# Through-focus contrast of a weak phase defect

## Statement

A surface or film imposes the phase $\psi(x)=a\cos(2\pi f x)$ on a coherent plane wave, with $0<a\ll 1$. An ideal paraxial imaging system passes the zero order and both first orders. If the system is focused on a plane at distance $z$ from the object, the image intensity, relative to that of a defect-free object, is

$$
I(x,z)=1+2a\,\sin(\pi\lambda z f^2)\,\cos(2\pi f x)+O(a^2).
$$

The magnitude of the modulation is therefore

$$
M(z)=2a\,\bigl|\sin(\pi\lambda z f^2)\bigr| .
$$

To first order in $a$ it vanishes at focus, and it first reaches its maximum $2a$ at

$$
|z|=z_1=\frac{1}{2\lambda f^2}.
$$

## Premises and conventions

1. **Illumination.** A monochromatic plane wave of vacuum wavelength $\lambda$ strikes the object at normal incidence. The time factor is $e^{-i\omega t}$, so a longer path means a larger phase. The wavenumber is $k=2\pi/\lambda$.
2. **Object.** The object is a thin phase screen in the plane $z=0$. The field just after it is $e^{i\psi(x)}$, in units of the field from a defect-free object.
3. **Defocus.** The coordinate $z$ is measured in the vacuum on the object side and is positive in the direction in which the light leaves the object. The system is focused on the plane $z$. Lateral coordinates in the image are referred back to the object, so the magnification drops out.
4. **Pupil.** The order with spatial frequency $nf$ is multiplied by a pupil factor $P_n$, with $P_0=P_{1}=P_{-1}=1$ and $|P_n|\le 1$ for all other $n$. The system has no aberration other than defocus.
5. **Paraxial propagation.** The longitudinal wavenumber is replaced by its expansion through second order in the transverse wavenumber.

The abbreviations $q=2\pi f x$ and $\theta=\pi\lambda z f^2$ are used below. The contrast is defined as $V=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$.

## Proof

### Step 1: phase acquired by each order

A plane wave with transverse wavenumber $2\pi n f$ satisfies the Helmholtz equation if its longitudinal wavenumber is

$$
k_z=\sqrt{k^2-(2\pi n f)^2}.
$$

Premise 5 replaces this by

$$
k_z\to k-\frac{(2\pi n f)^2}{2k}=k-\pi\lambda n^2f^2 ,
$$

where $k=2\pi/\lambda$ was inserted in the last term. Between the planes $0$ and $z$ the order $n$ thus acquires the factor $e^{ikz}e^{-i n^2\theta}$. The factor $e^{ikz}$ is common to all orders and has modulus one, so it cancels from the intensity and is dropped. What remains, together with the pupil, is

$$
D_n=P_n\,e^{-in^2\theta},\qquad D_0=1,\qquad D_{\pm1}=e^{-i\theta},\qquad |D_n|\le 1 .
$$

### Step 2: the field in the observed plane

The exponential series gives

$$
e^{i\psi}=1+i a\cos q+\sum_{m=2}^{\infty}\frac{i^m a^m\cos^m q}{m!}.
$$

The first term is a pure zero order. The second consists of the orders $\pm1$ alone, since $\cos q=(e^{iq}+e^{-iq})/2$. Imaging is linear, so each order is multiplied by its own $D_n$:

$$
u(x,z)=1+i a\,e^{-i\theta}\cos q+r(x,z).
$$

Here $r$ is the image of the terms with $m\ge2$.

### Step 3: a bound on the remainder

The Fourier coefficients of $\cos q$ are $1/2$ and $1/2$, with sum one. Multiplying out $\cos^m q$ gives non-negative coefficients whose sum is again one. Because $|D_n|\le1$, the image of $\cos^m q$ has modulus at most one at every $x$. Hence

$$
|r|\le\rho,\qquad \rho=\sum_{m=2}^{\infty}\frac{a^m}{m!}=e^a-1-a .
$$

This holds for every defocus and for every pupil allowed by premise 4.

### Step 4: the intensity

Let $u_1=1+i a e^{-i\theta}\cos q$. Its squared modulus is

$$
|u_1|^2=1+2\,\mathrm{Re}\!\left(i a e^{-i\theta}\right)\cos q+a^2\cos^2 q .
$$

Since $i e^{-i\theta}=\sin\theta+i\cos\theta$, the real part is $a\sin\theta$, and

$$
|u_1|^2=1+2a\sin\theta\cos q+a^2\cos^2 q .
$$

The full intensity is $I=|u_1+r|^2=|u_1|^2+2\,\mathrm{Re}(u_1^*r)+|r|^2$. With $|u_1|\le 1+a$ and $|r|\le\rho$, its distance from the linear result obeys

$$
\bigl|I-(1+2a\sin\theta\cos q)\bigr|\le a^2+2(1+a)\rho+\rho^2 .
$$

The right-hand side equals $(1+a+\rho)^2-(1+a)^2+a^2$. Because $1+a+\rho=e^a$, it simplifies to

$$
\varepsilon=e^{2a}-1-2a=2a^2+O(a^3).
$$

This proves the stated intensity.

### Step 5: magnitude and position of the maximum

As $x$ runs over one period, $\cos q$ runs from $-1$ to $1$. The linear intensity then runs between $1-2a|\sin\theta|$ and $1+2a|\sin\theta|$. By Step 4 the extremes of the full intensity differ from these by at most $\varepsilon$, so

$$
V=2a|\sin\theta|+O(a^2),
$$

and $M$ is the contrast to first order in $a$.

At $z=0$ the phase $\theta$ is zero and $M=0$. As $|\theta|$ grows from $0$ to $\pi/2$, $|\sin\theta|$ rises strictly from $0$ to $1$. The first maximum therefore lies at $\pi\lambda|z|f^2=\pi/2$, which gives $|z|=1/(2\lambda f^2)$. This completes the proof. $\blacksquare$

## Consequences

**Origin of the contrast.** At focus the first-order term of the field is $ia\cos q$, in quadrature with the zero order, and it contributes nothing linear to the intensity. At $z=z_1$ the defocus factor is $e^{-i\pi/2}=-i$. The term becomes $a\cos q$, in phase with the zero order, and it changes the intensity by $2a\cos q$.

**Sign.** The linear modulation is odd in $z$. A region of larger phase is bright for $0<z<2z_1$ and dark for $-2z_1<z<0$.

**Separation from an amplitude defect.** Let the field after the object be $1+(b+ia)\cos q$, with real $b$ and $|b|\ll1$. The argument of Step 4 gives the linear modulation

$$
2\,\mathrm{Re}\!\left[(b+ia)e^{-i\theta}\right]\cos q=2\,(b\cos\theta+a\sin\theta)\cos q .
$$

The amplitude part is even in $z$ and the phase part is odd. To first order, the difference of two images taken at $+z$ and $-z$ is thus

$$
I(x,z)-I(x,-z)=4a\sin\theta\cos q,
$$

from which $b$ has dropped out.

## Numerical illustration: steps on a fused-silica substrate

**Model.** A bare fused-silica surface in vacuum carries alternating upward and downward steps of height $h=$ 1 nm. They separate flat terraces of equal width, and the period is $p=$ 4 µm. The wavelength is 532 nm, and the objective has numerical aperture 0.3. The light collected is that reflected from the front surface. Both terraces have the same reflection coefficient, which cancels from the normalised field, so the refractive index is not needed. The relief is treated as a thin phase screen.

**Phase of the steps.** Light reflected from a lower terrace travels $2h$ farther than light from an upper one. The phase difference is

$$
\varphi=\frac{4\pi h}{\lambda},
$$

which is 0.0236 rad. Measured from the mean surface plane, the phase is $\psi=s(x)\,\varphi/2$, with $s=+1$ on lower terraces and $s=-1$ on upper ones. With $x=0$ at the centre of a lower terrace, the fundamental of $s$ has the amplitude

$$
\frac1\pi\left(\int_{-\pi/2}^{\pi/2}\cos q\,dq-\int_{\pi/2}^{3\pi/2}\cos q\,dq\right)=\frac4\pi .
$$

The phase component at $f=1/p$ therefore has the amplitude

$$
a=\frac4\pi\,\frac{\varphi}{2}=\frac{8h}{\lambda},
$$

which is 0.0150 rad.

**Orders passed.** The first orders leave at an angle whose sine is $\lambda/p=$ 0.133, which is below the numerical aperture. The second orders are absent, because $s$ changes sign under a shift by half a period and so has no even harmonics. The third orders would need a numerical aperture of $3\lambda/p=$ 0.399, and they and all higher orders are blocked.

**Best defocus.** With $f=1/p$ the first maximum lies at

$$
z_1=\frac{p^2}{2\lambda},
$$

which is 15.0 µm. Without the expansion of premise 5, the first orders acquire a quarter cycle less phase than the zero order at $z=\lambda/\bigl[4\bigl(1-\sqrt{1-\lambda^2/p^2}\bigr)\bigr]$, which is 15.0 µm. The paraxial value is larger by 0.45 %.

**Check with finite phase.** Because $s^2=1$, the field after the object is

$$
e^{is\varphi/2}=C+i s\sin(\varphi/2),\qquad C=\cos(\varphi/2).
$$

With $B=(4/\pi)\sin(\varphi/2)$, the three passed orders give

$$
u=C+iB e^{-i\theta}\cos q,\qquad I=C^2+2CB\sin\theta\cos q+B^2\cos^2 q .
$$

For small $\varphi$, $C\to1$ and $B\to a$, and the linear term is that of the statement. For $|\sin\theta|\ge B/C$ the extremes of $I$ lie at $\cos q=\pm1$, and

$$
V=\frac{2CB|\sin\theta|}{C^2+B^2}.
$$

For $\sin\theta=0$ the intensity runs from $C^2$ to $C^2+B^2$, and $V=B^2/(2C^2+B^2)$. The table compares these values with the first-order formula.

| Defocus | $z$ (µm) | $2a\lvert\sin\theta\rvert$ (%) | $V$ from three orders (%) |
|---|---|---|---|
| $0$ | 0 | 0 | 0.0113 |
| $z_1/2$ | 7.52 | 2.13 | 2.13 |
| $z_1$ | 15.0 | 3.01 | 3.01 |
| $2z_1$ | 30.1 | 0 | 0.0113 |

In this model, a step of 1 nm gives a contrast of 3.01 % at a defocus of 15.0 µm, against 0.0113 % at focus.

How does the defocus needed for the strongest contrast depend on the period of the steps? The linear modulation at the centre of a lower terrace, $2a\sin\theta$, is plotted against $z$ for three periods, with $h=$ 1 nm and $\lambda=$ 532 nm held fixed. A shorter period brings the extremes closer to focus but leaves their size $2a$ unchanged, and every curve changes sign at $z=0$.

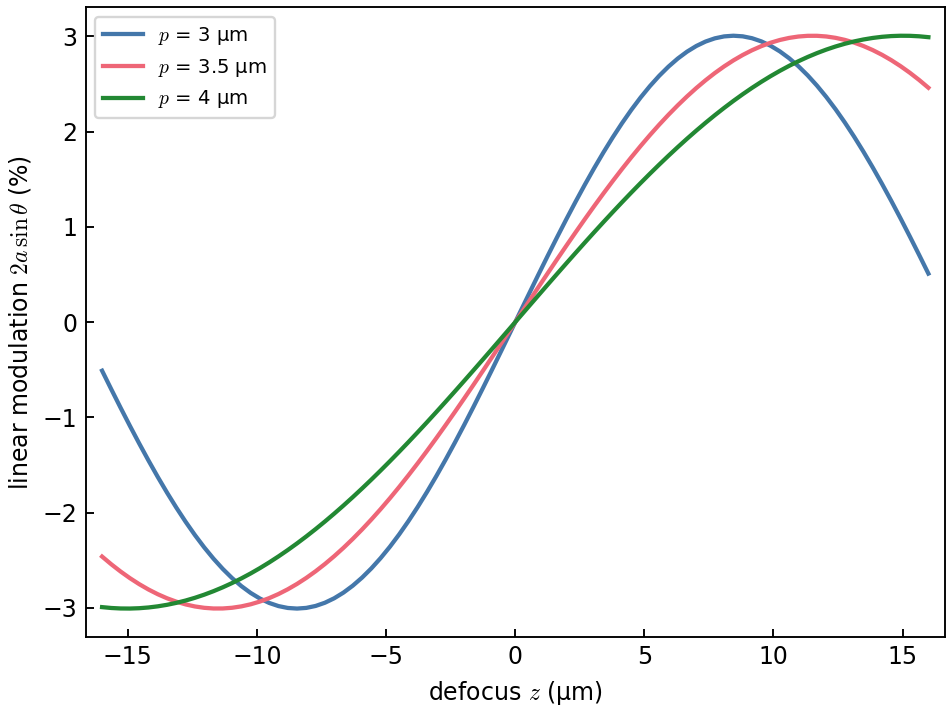

